# Residual coverage under simultaneous beam cleaning and re-adsorption

## 1. Setting and premises

A neutralised argon beam cleans an aluminium face before bonding. A leak holds the residual gas at constant pressure, so gas adsorbs while the beam removes it. The model has these premises.

- The face has $N_s$ adsorption sites per area. A site is empty or holds one adsorbate. The coverage $\theta$ is the occupied fraction.
- Gas molecules arrive with flux $F$. A molecule that lands on an empty site sticks with probability $s$ and fills that one site. A molecule that lands on an occupied site does not stick. This is Langmuir sticking, $s(1-\theta)$.
- Beam particles arrive with flux $J$, which counts ions and neutral atoms together. $Y$ is the mean number of adsorbates removed per beam particle at full coverage. At coverage $\theta$ the mean number is $Y\theta$.
- Argon occupies no site. There is no thermal desorption and no hopping. $N_s$, $F$, $J$, $s$ and $Y$ are constant in time.

## 2. General statement

Balance of adsorbates per area:

$$N_s\frac{d\theta}{dt}=sF(1-\theta)-YJ\,\theta .$$

Define the rates per site

$$a=\frac{sF}{N_s},\qquad b=\frac{YJ}{N_s},\qquad k=a+b .$$

Then $d\theta/dt=a-k\theta$, with the solution

$$\theta(t)=\theta_\infty+(\theta_0-\theta_\infty)e^{-kt},$$

$$\boxed{\theta_\infty=\frac{sF}{sF+YJ},\qquad \tau=\frac1k=\frac{N_s}{sF+YJ}}$$

The question for the small models: does this equation for an average survive when sites are discrete and events are random?

## 3. One site

Let $p_0,p_1$ be the probabilities of empty and occupied. An empty site fills at rate $a$; an occupied site is cleared at rate $b$. With the column vector $p=(p_0,p_1)^T$,

$$\frac{dp}{dt}=M_1p,\qquad M_1=\begin{pmatrix}-a&b\\a&-b\end{pmatrix}.$$

- Characteristic polynomial: $\det(x-M_1)=x(x+k)$. The eigenvalues are $0$ and $-k$.
- Stationary vector: $(b,a)^T/k$, so $p_1\to a/k=\theta_\infty$.
- Since $p_0=1-p_1$, the second row reads $dp_1/dt=a-kp_1$.

The occupation probability of one site therefore obeys the equation of section 2 exactly, with the same limit and the same relaxation time.

## 4. Two sites, cleared separately

Let $P_n$ be the probability that $n$ of two equivalent sites are occupied. Each removal event clears one site, and the sites are independent. With $P=(P_0,P_1,P_2)^T$,

$$M_2=\begin{pmatrix}-2a&b&0\\2a&-(a+b)&2b\\0&a&-2b\end{pmatrix}.$$

The mean coverage is $\theta=uP$ with the row vector $u=(0,\tfrac12,1)$. Multiplication gives

$$uM_2=\left(a,\ \tfrac{a-b}{2},\ -b\right)=a(1,1,1)-k\,u .$$

Since $P_0+P_1+P_2=1$, again $d\theta/dt=a-k\theta$.

The eigenvalues are $0,-k,-2k$. The rate $2k$ drops out of the mean but enters the pair probability. If both sites start occupied, independence gives

$$P_2(t)=\theta(t)^2,\qquad P(\infty)=\frac{1}{k^2}\,(b^2,\ 2ab,\ a^2)^T .$$

## 5. Two sites, cleared jointly

Now let one effective strike clear both sites at once. Two sites occupy the area $2/N_s$ and receive $2J/N_s$ beam particles per time. Let a fraction $q$ of these be effective. At full coverage each effective strike removes two adsorbates, so $Y=2q$, and effective strikes occur at the rate $2qJ/N_s=YJ/N_s=b$. Hence

$$M_2'=\begin{pmatrix}-2a&b&b\\2a&-(a+b)&0\\0&a&-b\end{pmatrix},\qquad uM_2'=a(1,1,1)-k\,u .$$

The mean coverage obeys the same equation although the sites are now correlated. The eigenvalues are $0,-k,-(2a+b)$.

For the pair probability, use $P_1=2(\theta-P_2)$ in $dP_2/dt=aP_1-bP_2$:

$$\frac{dP_2}{dt}=2a\theta-(2a+b)P_2 .$$

With both sites occupied at $t=0$, the solution is

$$P_2(t)=\frac{2a^2}{k(2a+b)}+\frac{2b}{k}e^{-kt}-\frac{b}{2a+b}e^{-(2a+b)t}.$$

Its stationary value exceeds that of separate clearing by

$$\frac{2a^2}{k(2a+b)}-\frac{a^2}{k^2}=\frac{a^2b}{k^2(2a+b)}>0 .$$

Joint clearing leaves more fully covered pairs. Because the mean is unchanged, it also leaves more fully clean pairs, by the same amount.

## 6. Any number of sites

Let $n_i\in\{0,1\}$ be the occupation of site $i$. Suppose every empty site fills at rate $a$ and every occupied site is cleared at rate $b$, whatever the other sites hold. Then

$$\frac{d\langle n_i\rangle}{dt}=a\,(1-\langle n_i\rangle)-b\,\langle n_i\rangle .$$

Averaging over $N$ sites gives the equation of section 2 for the mean coverage at every $N$. No product $\langle n_in_j\rangle$ appears, so no assumption about correlations enters.

Fluctuations do depend on correlations. For independent sites the stationary number of occupied sites is binomial, and the coverage has the variance

$$\operatorname{var}\theta=\frac{\theta_\infty(1-\theta_\infty)}{N}.$$

This tends to zero as $N\to\infty$. In that limit the general statement describes the coverage of a single face, not merely the average over many faces.

## 7. Numbers

**Gas flux.** For an ideal gas with Maxwellian velocities, number density $n=p/k_BT$ and molecular mass $m$,

$$F=n\int_0^\infty v\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/2k_BT}\,dv=\frac{p}{\sqrt{2\pi mk_BT}} .$$

**Conditions.** The residual gas is water vapour, $m$ = 18 amu, at $p$ = 10⁻⁵ Pa and $T$ = 300 K. The beam flux is $J$ = 6 × 10¹³ cm$^{-2}$ s$^{-1}$.

**Assumed model parameters.** $N_s$ = 10¹⁵ cm$^{-2}$, $s$ = 0.5, $Y$ = 0.5. The results below belong to this model face; they are not measured properties of aluminium.

| Quantity | Value |
|---|---|
| $F$ | 3.59 × 10¹³ cm$^{-2}$ s$^{-1}$ |
| $sF$ | 1.79 × 10¹³ cm$^{-2}$ s$^{-1}$ |
| $YJ$ | 3.00 × 10¹³ cm$^{-2}$ s$^{-1}$ |
| $\theta_\infty$ | 0.374 |
| $\tau$ | 20.9 s |

The weak beam leaves more than a quarter of the sites covered, however long it runs.

**Comparison.** All sites start occupied. The first column of coverages is the general formula. The next three come from the matrix exponentials of $M_1$, $M_2$ and $M_2'$. The last two give the probability $P_2$ that both sites are occupied.

| $t/\tau$ | $\theta$, general | one site | two, separate | two, joint | $P_2$, separate | $P_2$, joint |
|---|---|---|---|---|---|---|
| 1 | 0.604 | 0.604 | 0.604 | 0.604 | 0.365 | 0.549 |
| 2 | 0.459 | 0.459 | 0.459 | 0.459 | 0.210 | 0.344 |
| 4 | 0.386 | 0.386 | 0.386 | 0.386 | 0.149 | 0.225 |

The four coverages agree in each row. The pair probabilities differ: they carry the information that the mean equation omits.

After the common start at full coverage, the pair probability $P_2$ for joint clearing stays above that for separate clearing. Both are plotted against $t/\tau$ together with the mean coverage $\theta$, which is the same for the two kinds of clearing; the fluxes and model parameters are those given above, so that $\theta_\infty$ = 0.374.

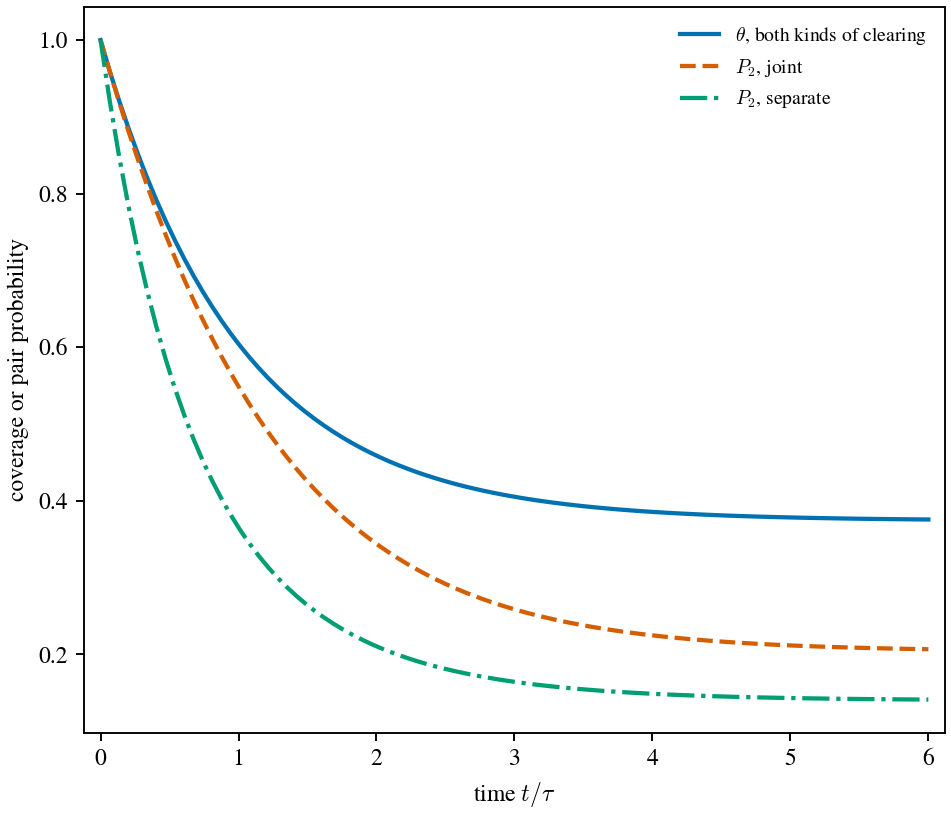

**Fluctuation.** A pad of area 1 µm$^2$ has $N$ = 1.00 × 10⁷ sites. With independent sites the standard deviation of its stationary coverage is 1.53 × 10⁻⁴.

## 8. Consequences for the process

**Useful beam time.** From full coverage, the excess over $\theta_\infty$ falls to $\delta$ after

$$t_\delta=\tau\ln\frac{1-\theta_\infty}{\delta}.$$

For $\delta$ = 0.01 this is 86.3 s. Further exposure can lower the coverage by less than $\delta$.

**Flux for a target.** Solving $\theta_\infty=\theta_T$ for $J$ gives

$$J_T=\frac{sF}{Y}\,\frac{1-\theta_T}{\theta_T}.$$

For $\theta_T$ = 0.05 the model needs $J_T$ = 6.81 × 10¹⁴ cm$^{-2}$ s$^{-1}$, which is 11.4 times the flux of section 7.

**More beam or less leak.** $\theta_\infty$ depends on the fluxes through the ratio $sF/(YJ)$. Multiplying $J$ by $g$ or dividing $F$ by $g$ therefore gives the same final coverage. The relaxation times differ:

$$\tau_J=\frac{N_s}{sF+gYJ},\qquad \tau_F=\frac{N_s}{sF/g+YJ}=g\,\tau_J .$$

For $g$ = 10 both routes end at $\theta_\infty$ = 0.0564, with $\tau_J$ = 3.15 s and $\tau_F$ = 31.5 s.

**Beam off.** With $J=0$ the balance is $d\theta/dt=a(1-\theta)$. The coverage rises from $\theta_T$ to a bonding limit $\theta_B$ in

$$t_B=\frac{N_s}{sF}\ln\frac{1-\theta_T}{1-\theta_B}.$$

For $\theta_T$ = 0.05 and $\theta_B$ = 0.1 the faces must meet within 3.02 s. At fixed $\theta_T$, $\theta_B$ and $T$, a lower leak pressure lengthens this time in inverse proportion; a stronger beam before switch-off acts through $\theta_T$.

## 9. Exercise

The leak doubles the pressure at fixed $T$, $s$, $Y$ and $J$. Find the new final coverage and relaxation time for the data of section 7.

*Solution.* $F$ is proportional to $p$, so $a\to2a$ and $b$ is unchanged:

$$\theta_\infty'=\frac{2a}{2a+b},\qquad \tau'=\frac{1}{2a+b}.$$

The values are $\theta_\infty'$ = 0.544 and $\tau'$ = 15.2 s. The coverage rises by a factor below two, because the additional gas also meets fewer empty sites. The relaxation becomes faster, because adsorption and removal rates add in $k$.